# The half-slope law for elastic two-step tunnelling through oxide traps

If direct Fowler–Nordheim tunnelling through an oxide varies with the field $E$ as $e^{-B/E}$, elastic tunnelling by way of traps spread in depth varies, to leading exponential order, as $e^{-B/(2E)}$. We derive this twice, once from rate equations and once from the Schrödinger equation. At each **Predict**, settle on an answer before reading on.

## The barrier and the traps

The cathode fills $x<0$ and the oxide fills $0<x<L$. The oxide field has uniform magnitude $E$, the elementary charge is $q>0$, and the electron has a parabolic band with mass $m$. The cathode supplies electrons in an energy window of width $\Delta$, narrow enough that the barrier is the same for all of them. Measured from this energy, the conduction-band edge of the oxide is

$$U(x)=\phi-qEx ,$$

where the barrier height $\phi$ is an energy. The forbidden region ends at $x_t=\phi/(qE)$. We require $x_t<L$, so that the barrier is triangular.

Inside the barrier the decay constant is $\kappa(x)=\sqrt{2mU(x)}/\hbar$, with $\kappa_0=\kappa(0)$. Define

$$B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q},\qquad S=\frac BE=\frac43\kappa_0x_t . \tag{1}$$

We work at large $S$. The sign $\simeq$ means that the ratio of the two sides tends to one as $S\to\infty$. "Leading exponential order" means the limit of $(\ln J)/S$ for a current density $J$, from which constants and powers of $S$ drop out.

The **depth** $\varepsilon$ of a trap is its binding energy below the local band edge, so a trap at $x$ has its level at $U(x)-\varepsilon$. Earlier electron injection is taken to have left traps spread evenly in position and evenly in depth over $0<\varepsilon<\phi$. We label a position in the barrier by either of

$$u=\frac{U(x)}{\phi}=1-\frac{x}{x_t},\qquad z=u^{3/2}.$$

Both run from 1 at the cathode to 0 at the end of the barrier.

## Route 1: two hops and a rate equation

### The two hops

The electron tunnels from the cathode to a trap, and then from the trap to the conduction band at $x_t$. Neither hop changes its energy, so the trap level must lie at zero. A usable trap at position $u$ therefore has depth $\varepsilon=u\phi$.

In the WKB approximation a forbidden stretch is crossed with a probability proportional to $\exp(-2\int\kappa\,dx)$. Since $\kappa=\kappa_0\sqrt u$ and $dx=-x_t\,du$,

$$2\int_x^{x_t}\kappa\,dx'=2\kappa_0x_t\int_0^u\sqrt{u'}\,du'=Sz .$$

Setting $z=1$ gives the exponent of the whole barrier, and hence the direct Fowler–Nordheim factor $e^{-S}=e^{-B/E}$. The stretch from the cathode to the trap takes the remainder, $S(1-z)$. With constant attempt frequencies $\nu_1$ and $\nu_2$, the filling and emptying rates are

$$w_1=\nu_1e^{-S(1-z)},\qquad w_2=\nu_2e^{-Sz}. \tag{2}$$

> **Predict.** The two exponentials multiply to $e^{-S}$ wherever the trap sits. How can the trap then increase the current?

### Waiting times add

The electron can wait on the trap between hops, so the combined rate has to be found from the occupation probability $f$. Let a trap hold at most one electron. Take the cathode states at the trap level to be full, which blocks the return hop, and the oxide band to be empty. Then

$$\frac{df}{dt}=w_1(1-f)-w_2f .$$

In the steady state $f=w_1/(w_1+w_2)$. Electrons pass through the trap at the rate $r=w_2f$, which is

$$r=\frac{w_1w_2}{w_1+w_2},\qquad \frac1r=\frac1{w_1}+\frac1{w_2}. \tag{3}$$

The mean waiting times add. Each of them contains a part of the barrier exponent, whereas the direct process pays for all of it at once.

> **Predict.** Moving the trap speeds up one hop and slows down the other. Does the fastest trap lie halfway through the barrier?

### The fastest trap

The product $w_1w_2$ is fixed, so the sum $w_1+w_2$ is smallest, and $r$ largest, when $w_1=w_2$. By (2) this happens at

$$z_*=\frac12+\frac{\ln(\nu_2/\nu_1)}{2S}.$$

With $\bar\nu=\sqrt{\nu_1\nu_2}$ the two rates are $w_{1,2}=\bar\nu e^{-S/2}e^{\pm S(z-z_*)}$, and (3) becomes

$$r=\frac{\bar\nu\,e^{-S/2}}{2\cosh[S(z-z_*)]}. \tag{4}$$

For equal attempt frequencies $z_*=1/2$, and for unequal ones $z_*\to1/2$ as $S\to\infty$. Since $u=z^{2/3}$, the fastest trap then has depth and position

$$\varepsilon_*=2^{-2/3}\phi,\qquad x_*=\left(1-2^{-2/3}\right)x_t . \tag{5}$$

Its depth is 0.63 of the barrier height, and it lies at 0.37 of the tunnelling distance. It halves the WKB exponent. That places it on the cathode side of the midpoint, because $\kappa$ is larger there.

> **Predict.** Most traps are slower than this one. Will summing over all of them change the exponent $S/2$?

### The sum over traps

Let $N$ be the number of traps per unit volume whose levels lie in the supply window. The even spread makes $N$ independent of position. Independent traps carry current in parallel, so with $du=\tfrac23z^{-1/3}dz$,

$$J=qNx_t\int_0^1r\,du=\frac{qNx_t\bar\nu}{3}\,e^{-S/2}\int_0^1\frac{z^{-1/3}\,dz}{\cosh[S(z-z_*)]}. \tag{6}$$

Substitute $v=S(z-z_*)$. The peak has a width of order $1/S$ in $z$, so across it $z^{-1/3}\to2^{1/3}$, while the limits of $v$ move out to $\pm\infty$. The singularity at $z=0$ is integrable and is suppressed by a further factor of order $e^{-S/2}$.

Because $\int_{-\infty}^{\infty}dv/\cosh v=\pi$, the last integral in (6) approaches $2^{1/3}\pi/S$. Equation (1) gives $x_t/S=3/(4\kappa_0)$, and therefore

$$\boxed{J\simeq\frac{2^{1/3}\pi}{4}\,\frac{qN\bar\nu}{\kappa_0}\,e^{-B/(2E)}} \tag{7}$$

The sum has supplied a prefactor independent of the field. A plot of $\ln J$ against $1/E$ has slope $-B/2$.

## Route 2: one wave and a resonance

We start again from $U(x)$, without hopping rates or occupation probabilities, and solve for a stationary wave that extends across the whole barrier.

### The barrier without a trap

Treat the oxide as a set of independent one-dimensional channels. In the cathode the electron has mass $m$ and wave number $k$. Beyond the barrier the wave travels to the right without reflection from the anode. Introduce

$$\ell=\left(\frac{\hbar^2}{2mqE}\right)^{1/3},\qquad y=\frac{x_t-x}{\ell},\qquad K=k\ell .$$

In the oxide the Schrödinger equation becomes Airy's equation, $d^2\psi/dy^2=y\psi$. Primes on Airy functions denote derivatives with respect to $y$, and their Wronskian is $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$. We need the two solutions

$$\psi_R=\mathrm{Bi}(y)+i\,\mathrm{Ai}(y),\qquad \psi_L=\mathrm{Ai}(y)+c\,\mathrm{Bi}(y).$$

The first is outgoing to the right, and by the Wronskian it carries the probability current $\hbar/(\pi m\ell)$. The second is to join the wave $e^{-ikx}$ going out into the cathode, which requires $d\psi_L/dy=iK\psi_L$ at $y_0=x_t/\ell$. With a subscript 0 for values at $y_0$,

$$c=-\frac{\mathrm{Ai}_0'-iK\,\mathrm{Ai}_0}{\mathrm{Bi}_0'-iK\,\mathrm{Bi}_0},\qquad \operatorname{Im}c=\frac{K}{\pi\left[(\mathrm{Bi}_0')^2+K^2\,\mathrm{Bi}_0^2\right]}.$$

A unit wave incident from the cathode produces $\psi_0=\tau\psi_R$ in the oxide. Matching value and slope at $x=0$ and eliminating the reflected amplitude gives $2iK=-\tau(\mathrm{Bi}_0'-iK\,\mathrm{Bi}_0)(1-ic)$. The ratio of transmitted to incident current is then

$$T_0=\frac{|\tau|^2}{\pi K}=\frac{4\operatorname{Im}c}{|1-ic|^2}. \tag{8}$$

### Adding a trap

Represent a trap at $x=a$ by the well $-(\hbar^2g/2m)\,\delta(x-a)$ with $g>0$. On a flat band edge its bound state is $e^{-g|x-a|/2}$, so its depth is $\varepsilon=\hbar^2g^2/(8m)$. We do not impose any relation between $\varepsilon$ and $a$.

> **Predict.** Beyond the trap the wave must still be a multiple of $\psi_R$. What could make that multiple large?

Let $\mathcal G(x,a)$ be the outgoing Green function of the trap-free barrier, with a slope in $x$ that jumps by $-1$ at $x=a$. It equals $\psi_L(x_<)\psi_R(x_>)/W$, where $x_<$ and $x_>$ are the smaller and the larger of $x$ and $a$. The jump fixes

$$W=\psi_R\frac{d\psi_L}{dx}-\psi_L\frac{d\psi_R}{dx}=\frac{1-ic}{\pi\ell}.$$

Its value at the trap, with real part $G_r$ and imaginary part $G_i$, is

$$G=\mathcal G(a,a)=\frac{\pi\ell\,(\mathrm{Ai}+c\,\mathrm{Bi})(\mathrm{Bi}+i\,\mathrm{Ai})}{1-ic}, \tag{9}$$

where the Airy functions are taken at $y=uy_0$ and $u$ now labels the position $a$.

The well makes the slope of $\psi$ jump by $-g\psi(a)$, so the full wave is $\psi(x)=\psi_0(x)+g\,\mathcal G(x,a)\psi(a)$. Setting $x=a$ gives $\psi(a)=\psi_0(a)/(1-gG)$. For $x\ge a$ both $\psi$ and $\psi_0$ are multiples of $\psi_R$, so they keep this ratio. The transmission is

$$T=\frac{T_0}{|1-gG|^2}=\frac{T_0}{|G|^2(g-g_0)^2+G_i^2/|G|^2},\qquad g_0=\frac{G_r}{|G|^2}. \tag{10}$$

The multiple is large when $gG$ is close to one. As a function of $g$, (10) is a Lorentzian with height $T_0|G|^2/G_i^2$, half-width $G_i/|G|^2$ and area $\pi T_0/G_i$.

### The thick-barrier limit

For large $y$, with $\zeta=\tfrac23y^{3/2}$,

$$\mathrm{Ai}\simeq\frac{e^{-\zeta}}{2\sqrt\pi\,y^{1/4}},\qquad \mathrm{Bi}\simeq\frac{e^{\zeta}}{\sqrt\pi\,y^{1/4}},$$

while $\mathrm{Ai}'\simeq-\sqrt y\,\mathrm{Ai}$ and $\mathrm{Bi}'\simeq\sqrt y\,\mathrm{Bi}$. Since $\sqrt y/\ell=\kappa$, we have $2\zeta=S$ at the cathode and $2\zeta=Sz$ at the trap. Hence $c$ is of order $e^{-S}$, and (8) gives

$$T_0\simeq4\operatorname{Im}c\simeq b\,e^{-S},\qquad b=\frac{4k\kappa_0}{k^2+\kappa_0^2}.$$

This is the Fowler–Nordheim exponent again. Abbreviate $P_1=b\,e^{-S(1-z)}$, $P_2=e^{-Sz}$ and $\kappa_a=\kappa(a)$, so that $T_0\simeq P_1P_2$. At fixed $0<z<1$, the leading real and imaginary parts of (9) are

$$G_r\simeq\pi\ell\,\mathrm{Ai}\,\mathrm{Bi}\simeq\frac1{2\kappa_a},\qquad G_i\simeq\pi\ell\left(\mathrm{Ai}^2+\mathrm{Bi}^2\operatorname{Im}c\right)\simeq\frac{P_1+P_2}{4\kappa_a}.$$

The resonance therefore lies at $g_0\simeq2\kappa_a$, that is, at the depth $\varepsilon\simeq\hbar^2\kappa_a^2/(2m)=u\phi$. The level matching imposed in Route 1 appears here as a result. The height of the resonance is

$$T_{\max}\simeq\frac{4P_1P_2}{(P_1+P_2)^2}.$$

> **Predict.** This height reaches one when $P_1=P_2$. Where has the exponential dependence on the field gone?

### The area of the resonance

It has gone into the half-width, which approaches $\kappa_a(P_1+P_2)$ and is of order $e^{-S/2}$ when $P_1=P_2$. An even spread of depths samples the area of the line. Across this exponentially narrow line, $d\varepsilon/dg$ can be replaced by its central value $\hbar^2\kappa_a/(2m)$, so the area on the depth axis is

$$A=\frac{\hbar^2\kappa_a}{2m}\,\frac{\pi T_0}{G_i}\simeq4\pi\phi u\,\frac{P_1P_2}{P_1+P_2}. \tag{11}$$

The series combination has emerged from the wave equation. Setting the derivative of the logarithm of the last expression with respect to $z$ to zero gives

$$\frac{P_1-P_2}{P_1+P_2}=\frac{2}{3zS}.$$

Since $P_1/P_2=b\,e^{S(2z-1)}$, the maximum lies at $z=\tfrac12-(\ln b)/(2S)+O(S^{-2})$. The most effective depth again tends to $2^{-2/3}\phi$.

### The average over channels

Let $\rho\,da\,d\varepsilon$ be the probability that a channel contains a trap in the given ranges of position and depth. Take $\rho$ constant and $\rho x_t\phi\ll1$, and count at most one trap per channel. The resonances contribute the mean transmission

$$\bar T=\rho x_t\int_0^1A\,du . \tag{12}$$

Channels without a trap, and traps far from resonance, transmit at order $e^{-S}$. Traps at either end of the barrier contribute at that same exponential order, because $G_i$ is not exponentially small there.

To evaluate (12), use $s=\sqrt{P_1/P_2}$ as the variable. Then

$$\frac{P_1P_2}{P_1+P_2}=\sqrt b\,e^{-S/2}\frac{s}{1+s^2},\qquad dz=\frac{ds}{Ss},\qquad u\,du=\tfrac23z^{1/3}dz .$$

As $S\to\infty$ the range of $s$ becomes $(0,\infty)$, and $z\to1/2$ at each fixed $s$. With $\int_0^\infty ds/(1+s^2)=\pi/2$ and $x_t/S=3/(4\kappa_0)$,

$$\boxed{\bar T\simeq\frac{\pi^2\sqrt b}{2^{1/3}}\,\frac{\rho\phi}{\kappa_0}\,e^{-B/(2E)}} \tag{13}$$

For full cathode states and empty outgoing states, the Landauer formula gives the current $q\bar T\Delta/h$ per channel and spin direction, where $h=2\pi\hbar$. The leakage is thus proportional to $\sqrt{T_0}$, and its slope against $1/E$ is half the direct slope.

## A model gate oxide after electron injection

Consider a model of an SiO₂ gate oxide on SiC, 50 nm thick. Assume a barrier of 3 eV and a mass of 0.5 electron masses. For Route 1, assume that the injection has left a density $N$ of 10¹⁵ cm⁻³ and that both attempt frequencies are 10¹⁵ s⁻¹. For Route 2, assume a cathode wave number of 3 nm⁻¹. All the results below belong to this model.

| Voltage across the oxide | 25 V | 35 V |
|---|---|---|
| $E$ (MV/cm) | 5 | 7 |
| $S$ | 50.2 | 35.9 |
| $x_t$ (nm) | 6 | 4.29 |
| $x_*$ from (5) (nm) | 2.22 | 1.59 |
| $J$ from (6), integrated numerically (A/cm²) | 3.18 × 10⁻⁸ | 4.15 × 10⁻⁵ |
| $J$ from (7) (A/cm²) | 3.18 × 10⁻⁸ | 4.14 × 10⁻⁵ |
| $T_0$ from (8) | 2.48 × 10⁻²² | 4.21 × 10⁻¹⁶ |
| $\bar T\kappa_0/(\rho\phi)$ from (12), integrated numerically with $T_0$ from (8) and $G_i\simeq\pi\ell(\mathrm{Ai}^2+\mathrm{Bi}^2\operatorname{Im}c)$ | 1.23 × 10⁻¹⁰ | 1.60 × 10⁻⁷ |
| $\bar T\kappa_0/(\rho\phi)$ from (13) | 1.23 × 10⁻¹⁰ | 1.60 × 10⁻⁷ |

Here $B$ is 251 MV/cm, and the depth $\varepsilon_*$ is 1.89 eV at both voltages. The barrier is triangular at both, since $x_t<L$. The limiting forms (7) and (13) agree with the numerical integrals to within 1 percent.

> **Predict.** Between the two voltages, $T_0$ rises by a factor of 1.70 × 10⁶. By what factor does the leakage through traps rise?

The half-slope law predicts the square root, 1300. The numerical integrals give 1300 for Route 1 and 1300 for Route 2. In units of $-B$, the slopes of the logarithms against $1/E$ are 1.000 for direct tunnelling, 0.500 for Route 1 and 0.500 for Route 2.

## What each route assumes

**Both routes** assume a uniform field, undisturbed by trapped charge, and a triangular barrier without image-force lowering. They use one parabolic band, a narrow supply window, full cathode states, empty final states and $S\gg1$. The electron keeps its energy throughout. The traps act independently, are spread evenly in position and depth, and do not change in number as the field is varied.

**Route 1** also assumes that the two hops are separate random events, with no phase memory between them. It takes the WKB exponents and the level matching as premises, and it allows one electron per trap. The attempt frequencies are inputs. By (4), multiplying either of them by a power of $S$ shifts $z_*$ by an amount of order $(\ln S)/S$ and leaves the leading exponent unchanged.

**Route 2** assumes instead that non-interacting electrons keep their phase across the barrier. It uses one-dimensional channels with at most one zero-range well each, the same mass in cathode and oxide, and no reflection from the anode. In return it yields the level matching, the line width and the prefactor.

> **Predict.** Which attempt frequencies would make the two routes give the same current?

The window contains $\rho\Delta$ traps per unit length of channel, so in the Landauer current each trap passes electrons at the rate $A/h$. By (11), this is the series rate (3) with

$$\nu_1=\frac{2b\,\varepsilon}{\hbar},\qquad \nu_2=\frac{2\varepsilon}{\hbar}.$$

Evaluate these at $\varepsilon_*$ and replace $N$ by $\rho\Delta$ in (7). The result is $q\bar T\Delta/h$ with $\bar T$ from (13), prefactor included.

> **Predict.** Does the half slope survive if the traps are spread in position but all have the same depth?

In that case the level matching selects traps with one value $z=(\varepsilon/\phi)^{3/2}$ at every field. Equation (3) places $r$ between half the slower rate and the slower rate itself, so to leading exponential order

$$J\propto\exp\left[-\max(z,\,1-z)\,\frac BE\right].$$

For $\varepsilon=\phi/2$, for example, the slope is 0.646 of the direct slope. A single depth gives the half slope if it equals $2^{-2/3}\phi$, and a steeper slope otherwise. The spread in depth supplies traps at that value, and these set the leading exponent $-B/(2E)$.

The curve for traps spread in depth falls half as steeply as the direct one, and the integral (6) is indistinguishable from its limit (7). The plot shows each current against $1/E$ for the model oxide, with $B$ = 251 MV/cm, divided by its own value at 35 V. Traps of the single depth $\phi/2$, drawn to leading exponential order, give a line between the two, with 0.646 of the direct slope.

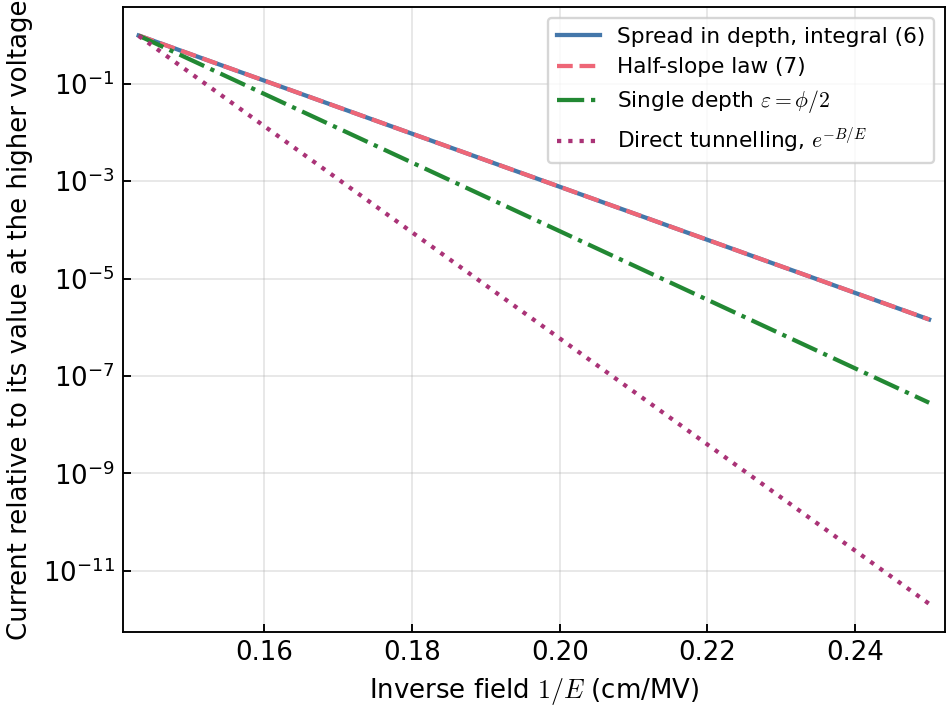

